# Appendix A. Response of the screening length in partially ionised n-type diamond

## A.1 The question

A model of phosphorus-doped diamond contains donors at a density $N_D$ = 1.0 × 10¹⁸ cm$^{-3}$ and is held at $T$ = 600 K. Acceptors of density $N_A$ give it a compensation ratio $K=N_A/N_D$ = 0.1. The relative permittivity is $\varepsilon_r$ = 5.7 (compiled static value at 300 K, Ioffe Institute). Three parameters are assumed: a donor binding energy $E_D$ = 0.6 eV, a donor degeneracy factor $g$ = 2, and a density-of-states mass $m_d$ of 2 electron masses, which includes all conduction-band valleys. These three and the permittivity are taken to be independent of temperature and doping. All numerical results below belong to this model.

In which direction, and by how much, does the linear screening length $L$ change under each of the following changes, made one at a time?

- (a) The acceptor density is doubled at fixed $N_D$.
- (b) The donor density is doubled at fixed $N_A$.
- (c) The donor level is made deeper by 0.1 eV.
- (d) The temperature is raised to 650 K.
- (e) The temperature is lowered to 300 K.
- (f) The acceptors are removed.
- (g) The donors are prevented from changing their charge state in response to the screened potential.

## A.2 The screening length

SI units are used, with $\varepsilon=\varepsilon_r\varepsilon_0$, elementary charge $e>0$ and Boltzmann constant $k$. The premises are these:

1. The conduction electrons occupy a parabolic band and obey Boltzmann statistics. Holes are left out.
2. Each donor has one level, $E_D$ below the band edge, and is either neutral or singly positive. Every acceptor is singly negative, and $N_A<N_D$.
3. The dopants are treated as uniform continuous densities in a mean electrostatic potential $\varphi$, which shifts the band edge and the donor level alike by $-e\varphi$.
4. Electrons and donors are in equilibrium with one constant Fermi level. Change (g) drops this premise for the donors.
5. The potential is weak: $u=e\varphi/kT$ satisfies $|u|\ll1$.

Let $n$ be the electron density where $\varphi=0$. Eliminating the Fermi level between the Boltzmann density and the donor occupation gives the ionised fraction $f$ of the donors:

$$f=\frac{1}{1+n/n_1},\qquad n_1=\frac{N_c}{g}\,e^{-E_D/kT},\qquad N_c=2\left(\frac{m_dkT}{2\pi\hbar^2}\right)^{3/2}. \tag{A1}$$

Neutrality requires $fN_D=n+N_A$, so that

$$\frac{n\,(n+N_A)}{N_D-N_A-n}=n_1 . \tag{A2}$$

With $x=n/N_D$ and $s=n_1/N_D$, the positive root is

$$x=\frac{2s(1-K)}{K+s+\sqrt{(K+s)^2+4s(1-K)}} . \tag{A3}$$

The ionised fraction is then $f=K+x$, and the neutral fraction is $y=1-f$.

A potential multiplies the local electron density by $e^u$, both in the band and in the donor occupation (A1). The charge density is therefore

$$\rho(u)=e\left[\frac{N_D}{1+(n/n_1)\,e^{u}}-N_A-n\,e^{u}\right]. \tag{A4}$$

The local ionised fraction has the derivative $-fy$ at $u=0$. Expansion gives $\rho=-e\,(n'u+\tfrac12n''u^2+\dots)$, with $n'=n+N_Dfy$ and $n''=n-N_Dfy\,(1-2f)$. Since $|1-2f|\le1$, we have $|n''|\le n'$, and the quadratic term is at most $|u|/2$ times the linear one. Under premise 5, Poisson's equation $\varepsilon\nabla^2\varphi=-\rho$ becomes $\nabla^2\varphi=\varphi/L^2$, where

$$\boxed{\,L^2=\frac{\varepsilon kT}{e^2n'},\qquad n'=n+(n+N_A)\left(1-\frac{n+N_A}{N_D}\right).} \tag{A5}$$

A weak potential $\varphi_0$ imposed on the plane $z=0$ thus decays into the material as $\varphi_0e^{-z/L}$. The first term of the screening density $n'$ describes the displacement of free electrons. The second describes the change in donor occupation, and it vanishes if the donors are all neutral or all ionised. For comparison we define the free-electron Debye length $L_D=(\varepsilon kT/e^2n)^{1/2}$, which omits the second term.

## A.3 The reference state

A subscript 0 on a density or length marks the state specified in Section A.1. Equations (A1), (A3) and (A5) give the following values.

| Quantity | Value |
|---|---|
| $N_c$ | 2.01 × 10²⁰ cm$^{-3}$ |
| $n_1$ | 9.16 × 10¹⁴ cm$^{-3}$ |
| $n_0$ | 7.60 × 10¹⁵ cm$^{-3}$ |
| $n'_0$ | 1.04 × 10¹⁷ cm$^{-3}$ |
| $L_0$ | 12.5 nm |
| $L_{D0}$ | 46.3 nm |

The free electrons supply 7.3 percent of $n'_0$, and the donors supply the rest.

Multiplying out (A5) splits the screening density into a part that is independent of $n$ and a part that vanishes with $n$:

$$n'=P+Q,\qquad P=N_A(1-K),\qquad Q=2(1-K)\,n-\frac{n^2}{N_D}. \tag{A6}$$

The part $P$ survives as $n\to0$ because the acceptors keep a density $N_A$ of donors ionised, so that both donor charge states remain present. In the reference state the shares are $p=P_0/n'_0$ = 0.869 and $q=Q_0/n'_0$ = 0.131.

Completing the square in (A6) gives a second form,

$$w\equiv\frac{n'}{N_D}=x+fy=1-K-y^2 . \tag{A7}$$

Because $0<y<1-K$, it follows that $K(1-K)<w<1-K$. At the reference doping and temperature, $L$ therefore lies between 4.25 nm and 13.5 nm, whatever the values of $E_D$, $g$ and $m_d$.

## A.4 Prediction by reasoning

For $n\ll N_A$ and $n\ll N_D-N_A$, equation (A2) reduces to $n\approx n_1(1-K)/K$, and $Q$ becomes proportional to $n_1(1-K)^2/K$. The reference state has $n_0/N_A$ = 0.076, and we use this proportionality to estimate how $Q$ changes. Let a change multiply $T$ by $\theta$, $P$ by $\alpha$, and $n_1(1-K)^2/K$ by $\beta$. Then

$$\frac{L}{L_0}\approx\left(\frac{\theta}{p\,\alpha+q\,\beta}\right)^{1/2}. \tag{A8}$$

**(a) Twice the acceptors.** The added acceptors remove free electrons, which lowers $Q$ by the factor $\beta$ = 0.395. They also ionise more donors, which raises $P=N_DK(1-K)$ by the factor $\alpha$ = 1.78. Since $P$ has the larger share, the gain outweighs the loss. The length should fall, to about 0.792 $L_0$, although there are fewer free electrons.

**(b) Twice the donors.** Here $K$ is halved at fixed $N_A$, so $P$ changes through its factor $1-K$ alone, and $\alpha$ = 1.06. The electron density rises, with $\beta$ = 2.23. Both parts of $n'$ grow and the length should fall, to about 0.909 $L_0$. The effect is weaker than in (a), because the larger factor now acts on the smaller share.

**(c) A deeper donor.** The doping and temperature are unchanged, so $\alpha=\theta=1$. An increase $\Delta E_D$ of the binding energy gives $\beta=e^{-\Delta E_D/kT}$ = 0.145. The length should rise, to about 1.06 $L_0$. Since $n'>P$, no deepening of the level can take it beyond $L_0/\sqrt p$ = 1.07 $L_0$.

**(d) Heating.** Two effects compete. The factor $T$ in (A5) lengthens $L$, while the growth of $n_1$ shortens it. From (A1), $d\ln n_1/d\ln T=\tfrac32+E_D/kT$. According to (A8), slight heating therefore shortens $L$ if

$$q\left(\frac32+\frac{E_D}{kT}\right)>1 .$$

The left side is 1.72, so ionisation wins. For the full step, $\alpha=1$, $\theta$ = 1.08 and $\beta$ = 2.75, and the length should fall to about 0.938 $L_0$.

**(e) Cooling.** A large step downward does not reverse the result of (d). The factor $\beta$ is 3.2 × 10⁻⁶, but removing all of $Q$ lowers $n'$ by no more than the share $q$. The factor $\theta$ = 0.50 is smaller than $p$, so the explicit temperature dependence wins. The length should again fall, to about $(\theta/p)^{1/2}L_0$ = 0.759 $L_0$.

**(f) No acceptors.** At $K=0$ the condition $n\ll N_A$ behind (A8) is lost, and we return to (A2) and (A6). For $n\ll N_D$ they give $n\approx(n_1N_D)^{1/2}$ and $n'\approx2n$, with equal contributions from electrons and donors. The electron density should grow by a factor of about 4.0. However, $P$ has vanished, and the estimate of $n'$ is 0.584 $n'_0$. The length should rise, to about 1.31 $L_0$.

**(g) Fixed donor charges.** Suppose that the electrons take up their Boltzmann distribution in the potential while the donors keep their unperturbed occupation. The first term of (A4) is then constant, $n'$ is replaced by $n$, and $L$ becomes $L_D$. The length rises by the factor $(n'_0/n_0)^{1/2}$ = 3.69. No estimate of $n$ enters this prediction, because the unperturbed state is unchanged.

## A.5 Calculation for small changes

The local response follows from (A5) without the restriction $n\ll N_A$. Equation (A2) reads $xf=sy$. We take its logarithmic differential and use $dx=df-dK$, $dy=-df$ and $1/f+1/y=1/(fy)$:

$$\frac{df-dK}{x}+\frac{df}{fy}=d\ln s,\qquad\text{so}\qquad df=\frac{fy}{w}\,(x\,d\ln s+dK).$$

Equation (A7) gives $dw=2y\,df-dK$. Hence $\tfrac12\,d\ln w=A\,d\ln s+B\,d\ln K$, with

$$A=\frac{xfy^2}{w^2},\qquad B=\frac{K\,(2fy^2-w)}{2w^2}. \tag{A9}$$

Now $L^2\propto T/(N_Dw)$ at fixed permittivity. Substituting $d\ln s=d\ln n_1-d\ln N_D$ and $d\ln K=d\ln N_A-d\ln N_D$, with $g$ and $m_d$ fixed, we obtain

$$d\ln L=-B\,d\ln N_A-C\,d\ln N_D+A\,\frac{dE_D}{kT}+S\,d\ln T, \tag{A10}$$

where

$$C=\frac12-A-B=\frac{f\,[(1+y)\,x+f^2y]}{2w^2},\qquad S=\frac12-A\left(\frac32+\frac{E_D}{kT}\right). \tag{A11}$$

The expressions for $A$ and $C$ contain positive factors alone. Within the premises, a deeper donor therefore lengthens $L$, and added donors shorten it, at any doping and temperature. The signs of $B$ and $S$ depend on the state.

In the reference state $A$ = 0.0606, $B$ = 0.316, $C$ = 0.124 and $S$ = −0.295. These values confirm the directions predicted for (a) to (d). They also show that a small relative increase of $N_A$ shortens $L$ by 2.5 times as much as the same relative increase of $N_D$.

## A.6 Calculation for the full changes

For the finite steps, $n_1$ is recomputed from (A1), $n$ from (A3) and $L$ from (A5); in case (g), $L=L_D$. The last column gives the response that the free-electron length would show.

| Change | $n/n_0$ | $L/L_0$, predicted | $L/L_0$, calculated | $L$ (nm) | $L_D/L_{D0}$ |
|---|---|---|---|---|---|
| (a) $N_A$ doubled | 0.472 | 0.792 | 0.791 | 9.91 | 1.46 |
| (b) $N_D$ doubled | 1.98 | 0.909 | 0.916 | 11.5 | 0.711 |
| (c) deeper donor | 0.155 | 1.06 | 1.06 | 13.3 | 2.54 |
| (d) 650 K | 2.46 | 0.938 | 0.954 | 12.0 | 0.663 |
| (e) 300 K | 3.50 × 10⁻⁶ | 0.759 | 0.759 | 9.51 | 378 |
| (f) $N_A=0$ | 3.92 | 1.31 | 1.33 | 16.7 | 0.505 |
| (g) fixed donor charges | 1 | 3.69 | 3.69 | 46.3 | 1 |

The largest value of $n/N_c$ among these states is 1.5 × 10⁻⁴, consistent with premise 1. Every predicted direction is confirmed, and the largest relative difference between a predicted and a calculated length is 1.6 percent. In (d) the prediction overstates the fall, because $n/N_A$ reaches 0.19 and $n$ grows more slowly than $n_1$ by (A2). The part $Q$ is then multiplied by 2.45, which is less than $\beta$ = 2.75.

The free-electron length moves in the direction opposite to $L$ in cases (a), (e) and (f). In cases (b), (c) and (d) it moves in the same direction but by a larger factor.

## A.7 Where the response changes sign

**Temperature.** Both (d) and (e) shorten $L$, so a maximum lies between their temperatures. Setting $S=0$ in (A11) locates it at 572 K, where $L$ = 1.007 $L_0$. The reference state lies on the hot side of this maximum. Slight cooling therefore lengthens $L$, whereas cooling to 300 K shortens it.

The maximum forms where $L$, plotted against $T$ at $N_D$ = 1.0 × 10¹⁸ cm$^{-3}$ and $K$ = 0.1, bends away from the limit $n'=P$, which rises as $T^{1/2}$. State (e) lies on this rising branch, while the reference state and (d) lie beyond the peak, where the growth of $Q$ outweighs the factor $T$. The estimate (A8) follows the full result through the maximum but falls too steeply at higher temperatures, where $n\ll N_A$ no longer holds.

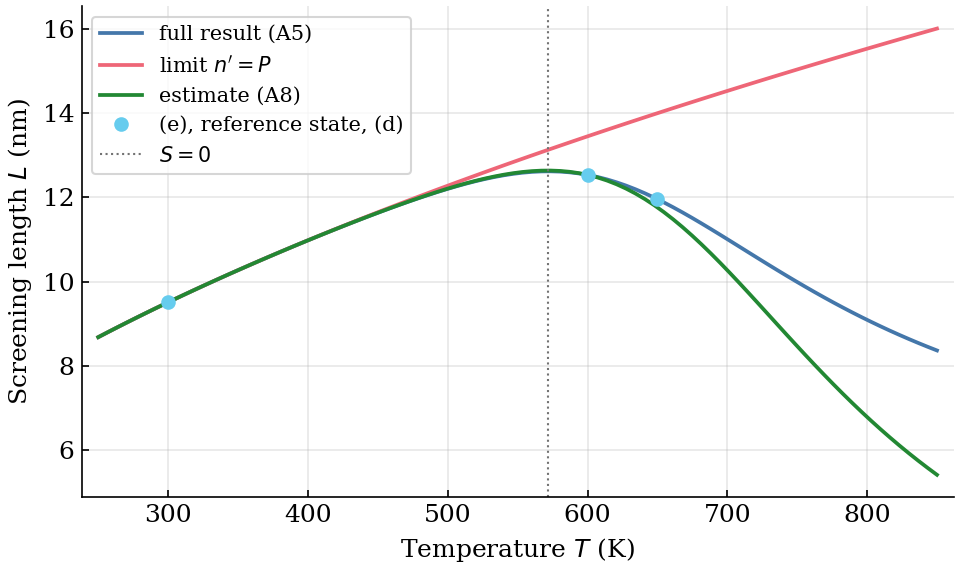

**Compensation.** In the limit $x\to0$ at fixed $K$, the coefficients become

$$A\to0,\qquad B\to\frac{1-2K}{2(1-K)},\qquad C\to\frac{K}{2(1-K)} .$$

In this limit $B$ changes sign at $K=\tfrac12$, where half the donors are ionised and the product $fy$ is greatest. With the free electrons included, (A9) vanishes where $2fy^2=w$. At the reference temperature and donor density, the root near one half is $K$ = 0.497, and there $L$ has a local minimum of 8.06 nm, or 0.643 $L_0$. Beyond this compensation the direction found in (a) is reversed: further acceptors deplete the neutral donors and lengthen $L$.